Margin comments on Onsager's limiting law for tracer diffusion

An ion j, present in trace amount in a dilute electrolyte, has the long-time diffusion coefficient

Dⱼ* = Dⱼ [1 − (zⱼ²ℓκ/3)(1 − √d)],  d = Σᵢ xᵢ Dᵢ/(Dᵢ + Dⱼ).  (1)

1. Beside the symbols

Species n has charge zₙe, number density cₙ and diffusion coefficient Dₙ at infinite dilution. The index i runs over the ions of the supporting electrolyte, called the bath; m, n and l stand for any species. In SI units, with β = 1/(k_B T) and relative permittivity εᵣ, the Bjerrum length ℓ, the inverse screening length κ and the weights xᵢ are

ℓ = βe²/(4πε₀εᵣ),  κ² = 4πℓ Σᵢ cᵢzᵢ²,  xᵢ = 4πℓcᵢzᵢ²/κ².  (2)

Thus xᵢ is the share of species i in the ionic strength, and Σᵢ xᵢ = 1. Electric potentials are multiplied by βe and pair energies by β. Forces, velocities and fluxes are vectors. A separation r has the direction r̂, and in scalar expressions r means its length.

2. Beside "limiting law": the premises

(a) The solvent is an incompressible continuum of permittivity ε₀εᵣ and viscosity η. The bath is unbounded, uniform and neutral: Σᵢ cᵢzᵢ = 0.

(b) The ions are overdamped Brownian particles with mobilities βDₙ and pair energies uₘₙ = zₘzₙℓ/r. A repulsion of range R, with κR ≪ 1, keeps opposite charges apart and is left out of the equations. Hydrodynamic coupling is described by the Oseen tensor; it is set aside until comment 10.

(c) The limit cⱼ → 0 is taken first, at fixed bath composition.

(d) The law is the first-order term of a formal expansion, at fixed κr, in Γ = ℓκ and in κaₙ, where aₙ = 1/(6πηβDₙ). Pair correlations count as order Γ, connected three-ion correlations as order Γ².

(e) The response is steady and linear in the driving force. On scales much longer than 1/κ, the tracer flux is a local linear function of that force and of the tracer's density gradient.

3. Beside "diffusion": why a mobility is calculated

Let a slowly varying potential energy U act on the tracer and on no other species. By (e) the tracer flux is −Dⱼ*∇cⱼ − μcⱼ∇U, where μ is the mobility in the electrolyte. Any electric field or bath gradient set up by the tracers is proportional to cⱼ. It contributes a flux of order cⱼ², which (c) removes.

For the same reason the tracer's excess chemical potential is independent of cⱼ, so in equilibrium cⱼ ∝ exp(−βU). The flux must then vanish, which gives the Einstein relation

Dⱼ* = μ/β.  (3)

The task is therefore to find the mean velocity of a tracer pulled by a constant force F, with no external force on the bath.

4. Beside "relaxation force"

Write the mean density of species i at displacement r from the tracer as cᵢ[1 + hᵢ(r)]. By neutrality, the charge density of this atmosphere, in units of e, is ρ = Σᵢ cᵢzᵢhᵢ. The potential ψ of tracer and atmosphere obeys Poisson's equation,

∇²ψ = −4πℓ [zⱼδ³(r) + ρ].  (4)

A like charge at r pushes the tracer along −r̂. By Coulomb's law the atmosphere therefore exerts a force δF, the relaxation force, given by

βδF = −zⱼℓ ∫ ρ(r) (r̂/r²) d³r.  (5)

The random force has zero mean, so the mean velocity of the tracer is βDⱼ(F + δF). What remains is to find ρ.

5. Beside the pair equation: which terms are dropped

Integrate the many-ion Smoluchowski equation over all ions but two, an ion m at r₁ and an ion n at r₂. Let gₘₙ and gₘₙₗ be the pair and triplet distribution functions and Fₘ the external force on m. The result is the continuity equation ∂gₘₙ/∂t = −∇₁·Jₘ − ∇₂·Jₙ, with

Jₘ = Dₘ [βFₘgₘₙ − ∇₁gₘₙ − gₘₙ∇₁uₘₙ − Σₗ cₗ ∫ gₘₙₗ ∇₁uₘₗ d³r₃]  (6)

and the corresponding expression for Jₙ. Put gₘₙ = 1 + hₘₙ and gₘₙₗ = 1 + hₘₙ + hₘₗ + hₙₗ + hₘₙₗ, which defines the connected part hₘₙₗ.

At fixed κr each u and each pair correlation is of order Γ. By (2), each integration over a third ion brings a factor cₗ/κ³, of order 1/Γ. The product hₘₙ∇₁uₘₙ and the integral containing hₘₙₗ are thus of order Γ² and are dropped. Three parts of the integral remain:

• The part with 1 + hₘₙ is proportional to Σₗ cₗzₗ and vanishes.

• The part with hₘₗ is the force on m from its own atmosphere. It is independent of position and has no divergence.

• The part with hₙₗ is the force on m from the atmosphere of n. It combines with ∇₁uₘₙ into zₘ∇₁ψₙ, where ψₙ is the potential of ion n together with its atmosphere.

Apart from the constant, the flux to order Γ is

Jₘ = Dₘ [βFₘ(1 + hₘₙ) − ∇₁(hₘₙ + zₘψₙ)].  (7)

6. Beside the unperturbed atmosphere

Without external forces the fluxes vanish. Since correlations decay at large separation, (7) gives hₘₙ = −zₘψₙ. Poisson's equation becomes (∇² − κ²)ψₙ = −4πℓzₙδ³(r), with the Debye–Hückel solution

ψₙ = zₙY,  hₘₙ = −zₘzₙY,  Y(r) = ℓ exp(−κr)/r.  (8)

This atmosphere is spherical, so it contributes nothing to (5).

7. Beside "trace": where the limit is used

Now pull the tracer. The average atmosphere of a bath ion changes by an amount proportional to cⱼ, so by (c) its potential remains zᵢY. The atmosphere of the tracer changes by an amount that does not vanish with cⱼ. There is thus a single unknown potential, ψ.

Let r point from the tracer to the bath ion. The gradient with respect to the bath ion's position is then ∇, and that with respect to the tracer's position is −∇. With f = βF, equation (7) gives

Jᵢ = −Dᵢ∇(hᵢ + zᵢψ),

Jⱼ = Dⱼ [f(1 + hᵢ) + ∇(hᵢ + zᵢzⱼY)].

The steady state requires ∇·(Jᵢ − Jⱼ) = 0, that is,

Dᵢ∇²(hᵢ + zᵢψ) + Dⱼ∇²(hᵢ + zᵢzⱼY) + Dⱼ f·∇hᵢ = 0.  (9)

Pairs are neither created nor destroyed at contact, so (9) holds through r = 0 with no added source.

8. Beside d: where the average comes from

Put hᵢ = −zᵢzⱼY + δhᵢ and ψ = zⱼY + δψ, with δhᵢ and δψ linear in f. The equilibrium parts cancel inside both brackets of (9). In the last term, premise (e) lets us replace hᵢ by its equilibrium value. Hence

(Dᵢ + Dⱼ)∇²δhᵢ + Dᵢzᵢ∇²δψ = Dⱼzᵢzⱼ f·∇Y.

Divide by Dᵢ + Dⱼ and define wᵢ = Dᵢ/(Dᵢ + Dⱼ), so that Dⱼ/(Dᵢ + Dⱼ) = 1 − wᵢ:

∇²δhᵢ + wᵢzᵢ∇²δψ = (1 − wᵢ)zᵢzⱼ f·∇Y.

Multiply by cᵢzᵢ and sum over the bath. The first term becomes ∇²δρ, where δρ = Σᵢ cᵢzᵢδhᵢ. In the other two, cᵢzᵢ² = κ²xᵢ/(4πℓ) produces the sums Σᵢ xᵢwᵢ = d and Σᵢ xᵢ(1 − wᵢ) = 1 − d. Finally, (4) gives ∇²δψ = −4πℓδρ. The result is one closed equation for any number of bath species:

(∇² − dκ²) δρ = (zⱼ/4π)(1 − d)κ² f·∇[exp(−κr)/r].  (10)

The weight wᵢ appears because both partners diffuse, with the combined coefficient Dᵢ + Dⱼ, while the perturbed potential drives the bath ion with the coefficient Dᵢ. Each wᵢ lies between 0 and 1, and so does d. The operator in (10) has the inverse screening length κ√d, and this is the origin of the square root in (1).

9. Beside the factor (1 − √d)/3

For q > 0 one has (∇² − q²)[exp(−qr)/r] = −4πδ³(r). Define

P(r) = [exp(−κr√d) − exp(−κr)]/r.

When ∇² − dκ² acts on P, the two delta functions cancel and leave

(∇² − dκ²)P = −(1 − d)κ² exp(−κr)/r.

The operator f·∇ commutes with ∇², so (10) is solved by

δρ = −(zⱼ/4π) f·∇P = −(zⱼ/4π)(f·r̂) P′(r).  (11)

This is the unique decaying solution, because in Fourier space the operator is −(k² + dκ²), which has no zero for real k.

The function P equals the integral of exp(−qr) over q from κ√d to κ. It therefore falls monotonically from P(0) = κ(1 − √d) to zero. By (11), δρ has the sign of zⱼ ahead of the tracer and the opposite sign behind it: the countercharge lags.

Insert (11) into (5). The r² of the volume element cancels the 1/r² of Coulomb's law, leaving integrals over the solid angle Ω and the distance:

βδF = zⱼ²ℓ [∫ r̂ (r̂·f) dΩ/4π] [∫₀^∞ P′(r) dr].

The angular average is f/3, since the components transverse to f cancel and the squared cosine of the angle to f averages to 1/3. The radial integral is −P(0). Thus

δF = −(zⱼ²ℓκ/3)(1 − √d) F.  (12)

The mean velocity βDⱼ(F + δF) now gives μ = βDⱼ[1 − (zⱼ²ℓκ/3)(1 − √d)], and (3) turns this into (1).

The radial integral also shows where the force comes from. The region r < R supplies the fraction 1 − P(R)/P(0). The integral form of P gives P(R) ≥ P(0) exp(−κR), so this fraction is at most κR. The region in which (b) ignores the repulsion thus carries a share of (12) that vanishes on dilution.

10. Beside "no electrophoretic term"

A point force at r moves the solvent at the origin through the Oseen tensor O(r) = (I + r̂r̂)/(8πηr), where I is the unit tensor. Its angular average is I/(6πηr). External forces Fᵢ on the bath ions therefore add to the tracer's velocity the electrophoretic term

V = ∫ O(r)·Σᵢ cᵢ(1 + hᵢ)Fᵢ d³r.

In an electric field E one would have Fᵢ = zᵢeE. The uniform part would cancel by neutrality, and the equilibrium atmosphere ρ = −zⱼκ² exp(−κr)/(4πr) would give V = −zⱼeEκ/(6πη). Relative to the bare drift βDⱼzⱼeE this is −κaⱼ, a first-order term. In the problem posed in comment 3, however, every Fᵢ is zero, and V = 0.

Two other hydrodynamic effects have to be checked. First, the bath ions pass their internal forces on to the solvent. By (7), the leading force density is −β⁻¹∇Σᵢ cᵢ(hᵢ + zᵢψ). This is a gradient, which in an incompressible liquid is balanced by pressure and drives no flow. The next terms carry a further factor Γ.

Second, the Oseen tensor enters the pair equation. Having no divergence, it leaves a uniform density unchanged, so it acts through the correlations, which are of order Γ.

Compared with a mobility βDₙ, the tensor is of order aₙ/r, which counts as one factor κaₙ. Both effects are therefore of formal order Γκaₙ, which is second order in the expansion (d). Equation (1) stands unchanged.

11. Beside the result: what follows from it

Since 0 < d < 1, the fractional reduction of the diffusion coefficient lies between 0 and zⱼ²Γ/3. It is independent of the sign of zⱼ. At fixed proportions of the bath ions d is constant, and the reduction grows as the square root of the ionic strength.

Raising Dⱼ lowers every wᵢ, so of two tracers with equal charge the faster loses the larger fraction. For Dⱼ ≫ Dᵢ, d tends to 0 and the reduction approaches its upper bound. For Dⱼ ≪ Dᵢ, expansion of the square root gives 1 − √d ≈ (Dⱼ/2) Σᵢ xᵢ/Dᵢ.

12. Beside the numbers: a trace of H⁺ in aqueous LiCl

Take a salt concentration of 1 mol/m³ at 298 K. The solution is represented by a model obeying (a) to (e), with these assumed parameters:

εᵣ = 78,  η = 0.001 Pa s,

D(H⁺) = 9 × 10⁻⁹ m²/s,  D(Li⁺) = 10⁻⁹ m²/s,  D(Cl⁻) = 2 × 10⁻⁹ m²/s.

The results below are those of this model.

Equation (2) gives ℓ = 0.719 nm and 1/κ = 9.59 nm. The expansion parameters are Γ = 0.0750 and the κaₙ, of which the largest, that of Li⁺, is 0.023.

Both bath ions have xᵢ = 1/2. Their weights are w(Li⁺) = 0.100 and w(Cl⁻) = 0.182, so that

d = 0.141,  1 − √d = 0.625.

The second screening length in (11) is 1/(κ√d) = 25.5 nm. Solving P(r) = P(0)/2 shows that half of the relaxation force comes from charge farther than 9.90 nm from the tracer.

With zⱼ = 1, the fractional reduction is (Γ/3)(1 − √d) = 1.56 %, against the upper bound Γ/3 = 2.50 %. The tracer diffusion coefficient of H⁺ in the model is

Dⱼ* = 0.9844 D(H⁺) = 8.86 × 10⁻⁹ m²/s.

The two limits of comment 11 appear when the fractional reduction is plotted against Dⱼ, for zⱼ = 1 in the same LiCl bath at 1 mol/m³ and 298 K. A tracer much slower than the bath ions follows the form linear in Dⱼ, while a much faster one gradually approaches the upper bound of 2.50 %. H⁺, at 1.56 %, lies between these regimes, where the full factor 1 − √d is needed.

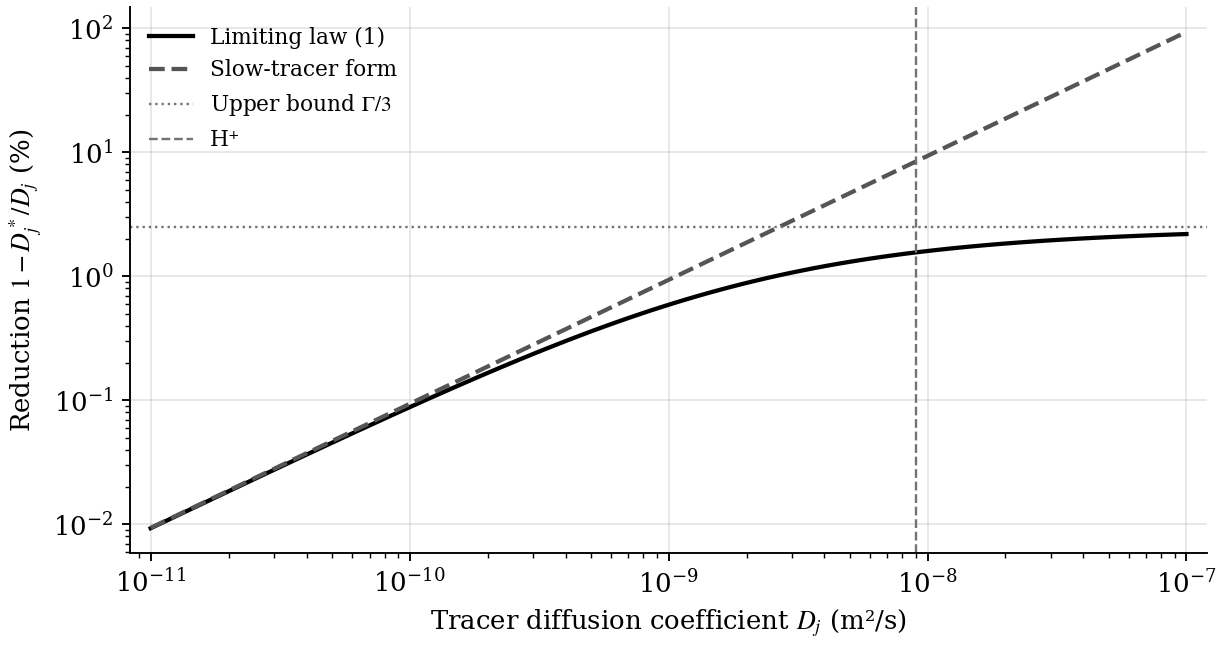

